Dear Anna,

The effective length of a short MOSFET follows from the gate-voltage derivatives of two total resistances, its own and that of a long reference device, once one curve has been shifted by the threshold difference. Here is the derivation, with its premises, for your silicon n-channel pair at 77 K.

\textbf{Premises and conventions.} The index $l$ marks the long device and $s$ the short one. Gate voltage $V_g$ and drain voltage $V_d$ are measured from the external source terminal, to which the body is tied. I assume the following.
\begin{enumerate}
\item Both devices have the same width $W$ and the same temperature, and no current leaves the channel between source and drain.
\item Each channel is uniform along its effective length $L_i$. Its inversion charge per area, of magnitude $Q$, and its mobility $\mu$ depend on gate voltage through $V_g-V_{t,i}$, where $V_{t,i}$ is the threshold voltage. At first, both functions are common to the two devices.
\item The series resistance $R_{sd,i}$ of source and drain does not depend on $V_g$. It may differ between the devices.
\item The length $L_l$ is known.
\end{enumerate}

\textbf{The total resistance.} Let $y$ run from source to drain and let $V(y)$ be the electron quasi-Fermi potential in the channel. The current, counted positive from drain to source, is
\begin{equation}
I = W\mu Q\,\frac{dV}{dy}.
\label{eq:current}
\end{equation}
Define the total resistance as the limit of $V_d/I$ for $V_d\to0$. In this limit $V(y)$ tends to zero everywhere, and so does the voltage drop across the source resistance. Therefore $\mu$ and $Q$ tend to their values at $V_g-V_{t,i}$ along the whole channel. Integrating \eqref{eq:current} over the length $L_i$ gives a channel voltage $IL_i/(W\mu Q)$. Adding the series drop $IR_{sd,i}$ and dividing by $I$ yields
\begin{equation}
R_i(V_g)=R_{sd,i}+L_i\,f(V_g-V_{t,i}),\qquad f=\frac{1}{W\mu Q}.
\label{eq:rtot}
\end{equation}

\textbf{The derivative.} Since $R_{sd,i}$ is constant, it drops out of
\begin{equation}
S_i(V_g)=\frac{dR_i}{dV_g}=L_i\,f'(V_g-V_{t,i}).
\label{eq:s}
\end{equation}
Take a range of gate overdrive in which $f'<0$, and write $g=-f'>0$.

\textbf{Shift and ratio.} For a trial shift $\delta$, form
\begin{equation}
r(V_g,\delta)=\frac{S_l(V_g)}{S_s(V_g-\delta)}.
\label{eq:r}
\end{equation}
Let $x=V_g-V_{t,l}$ be the overdrive of the long device, and set
\begin{equation}
\delta_0=V_{t,l}-V_{t,s},\qquad \eta=\delta-\delta_0 .
\end{equation}
The overdrive of the short device is then $V_g-\delta-V_{t,s}=x-\eta$, so that \eqref{eq:s} gives
\begin{equation}
r=\frac{L_l}{L_s}\,\frac{g(x)}{g(x-\eta)} .
\label{eq:rg}
\end{equation}
At $\eta=0$ the two factors $g$ cancel at every gate voltage:
\begin{equation}
r(V_g,\delta_0)=\frac{L_l}{L_s}.
\label{eq:result}
\end{equation}
The ratio is flat at the true threshold difference, and its height is the length ratio. The form of $f$ was not needed.

\textbf{Is the flat shift unique?} This does depend on $f$. Put $h=d\ln g/dx$. From \eqref{eq:rg},
\begin{equation}
\frac{\partial\ln r}{\partial V_g}=h(x)-h(x-\eta).
\label{eq:slope}
\end{equation}
If $h$ increases strictly over the range used, the right side has the sign of $\eta$. The ratio then rises with $V_g$ when the shift is too large and falls when it is too small, and $\delta_0$ is the one shift that makes it flat. Integrating \eqref{eq:slope} between two gate voltages shows that equality of $r$ at these two voltages already fixes $\delta_0$.

To see the condition at work, take a model with
\begin{equation}
Q=C_{ox}\,s\,\ell,\qquad \ell=\ln\!\left(1+e^{x/s}\right),\qquad s=\frac{nk_BT}{q},\qquad \mu=\frac{\mu_0}{1+\theta s\ell}.
\label{eq:model}
\end{equation}
Here $C_{ox}$ is the gate capacitance per area, $q$ the elementary charge, $n$ a slope factor, $\mu_0$ the low-charge mobility and $\theta$ a constant that lowers the mobility as the charge grows. Inserting \eqref{eq:model} into $f=1/(W\mu Q)$ gives
\begin{equation}
f=\frac{1}{W\mu_0C_{ox}}\left(\frac{1}{s\ell}+\theta\right).
\end{equation}
The term in $\theta$ is constant and drops out of $f'$. With $d\ell/dx=(1-e^{-\ell})/s$ one finds
\begin{equation}
g=\frac{1-e^{-\ell}}{W\mu_0C_{ox}\,s^2\ell^2},\qquad
h=\frac1s\left[e^{-\ell}-\frac{2(1-e^{-\ell})}{\ell}\right].
\label{eq:gh}
\end{equation}
Differentiating $h$ with respect to $\ell$,
\begin{equation}
\frac{dh}{d\ell}=\frac{2e^{-\ell}}{s\,\ell^2}\left(e^{\ell}-1-\ell-\frac{\ell^2}{2}\right)>0,
\end{equation}
because the bracket is the exponential series from its cubic term onward and $\ell>0$. As $\ell$ increases with $x$, so does $h$, and the flat shift is unique in this model.

The distinction fades below threshold. For $x\to-\infty$ we have $\ell\to e^{x/s}$, and $g$ becomes proportional to $e^{-x/s}$. Equation \eqref{eq:rg} then tends to
\begin{equation}
r\to\frac{L_l}{L_s}\,e^{-\eta/s},
\label{eq:sub}
\end{equation}
which is flat for any shift but has the wrong height unless $\eta=0$. The gate voltages for the extraction should therefore lie above threshold.

\textbf{Unequal mobilities.} Now let the short device have the mobility $\mu_s=m\mu_l$ at equal overdrive, with $m$ a constant. Its function $f$ is divided by $m$, so $L_s$ in \eqref{eq:rtot} is replaced by $L_s/m$. The flat shift stays at $\delta_0$, while the flat height becomes $r_0=mL_l/L_s$. The length extracted from it is
\begin{equation}
L_s^{*}=\frac{L_l}{r_0}=\frac{L_s}{m}=L_s\,\frac{\mu_l}{\mu_s}.
\label{eq:mob}
\end{equation}
The long-to-short mobility ratio thus multiplies the extracted length. Flatness cannot reveal it, since a constant factor leaves \eqref{eq:slope} unchanged.

\textbf{Illustration at 77 K.} I use the model \eqref{eq:model} with assumed parameters throughout, so the numbers belong to a model pair and not to your wafers. The assumed values common to both devices are $W=10000$ nm, $C_{ox}=0.007$ F/m$^2$, $n=1.2$ and $\theta=0.5$ V$^{-1}$. The others, also assumed, are:
\begin{center}
\begin{tabular}{lcc}
 & long & short\\
\hline
effective length (nm) & 10000 & 200\\
threshold voltage (V) & 0.60 & 0.52\\
series resistance ($\Omega$) & 50 & 60\\
$\mu_0$ (cm$^2$/(V\,s)) & 2000 & 1600\\
\end{tabular}
\end{center}
The mobility ratio is $m=0.8$, and the temperature gives $s=7.96$ mV.

Treat the two resistance curves as data. Requiring equal ratios at $V_g=0.8$ V and $V_g=1.4$ V gives the shift $\delta_0=80.0$ mV, which is the assumed threshold difference. At the intermediate voltage $V_g=1.0$ V, the long device has $-S_l=4.46$ k$\Omega$/V. The short device, read at $V_g-\delta_0$, has $-S_s=0.112$ k$\Omega$/V. Their ratio is $r_0=40.0$. The total resistances at the same two voltages have the ratio 19.3, because they still contain the series resistances.

Changing the shift by 10 mV either way tilts the ratio as \eqref{eq:slope} requires:
\begin{center}
\begin{tabular}{lccc}
$V_g$ (V) & 0.8 & 1.0 & 1.4\\
\hline
$r$ at $\delta_0-10$ mV & 44.1 & 42.0 & 41.0\\
$r$ at $\delta_0$ & 40.0 & 40.0 & 40.0\\
$r$ at $\delta_0+10$ mV & 36.1 & 38.0 & 39.0\\
\end{tabular}
\end{center}
Far below threshold, by \eqref{eq:sub}, the shift that is 10 mV too large would give a flat ratio again, and a length too large by a further factor of 3.51.

Gate voltage $V_g$ is swept from below threshold to 1.4 V in the plot of $r$, for the three shifts of the table and with the model pair otherwise unchanged at 77 K. At $\delta_0$ the ratio stays at 40.0 throughout. With the shift 10 mV too small or too large, it approaches this height from above or below as $V_g$ rises, but levels off below threshold at the wrong heights of 140 and 11.4, respectively.

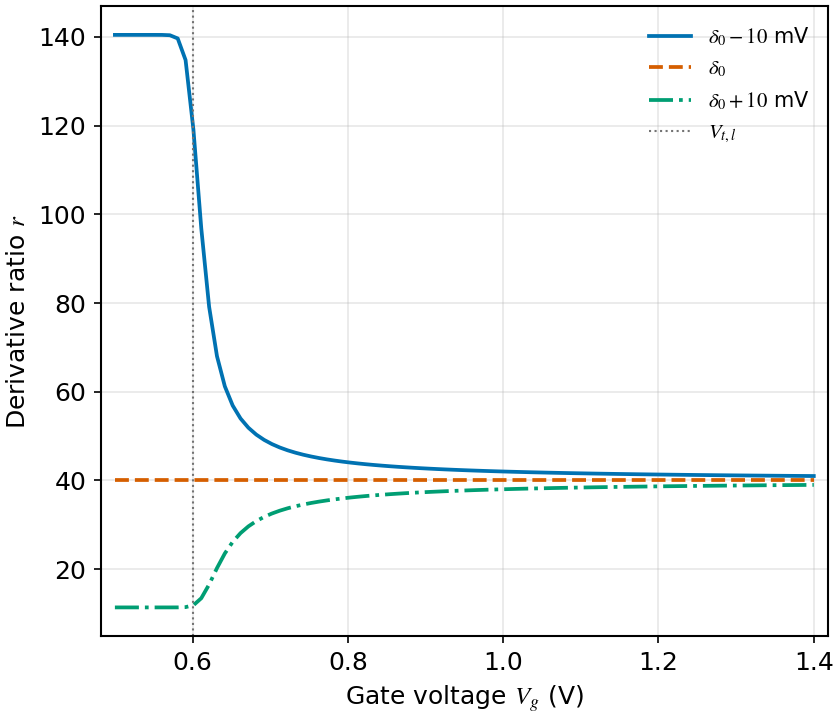

From the flat row, the extracted length is
\begin{equation}
L_s^{*}=\frac{L_l}{r_0}=250\ \text{nm}.
\end{equation}
Multiplying by $m$, as \eqref{eq:mob} prescribes, returns the effective length of the short device, $L_s=200$ nm.

Yours,

Martin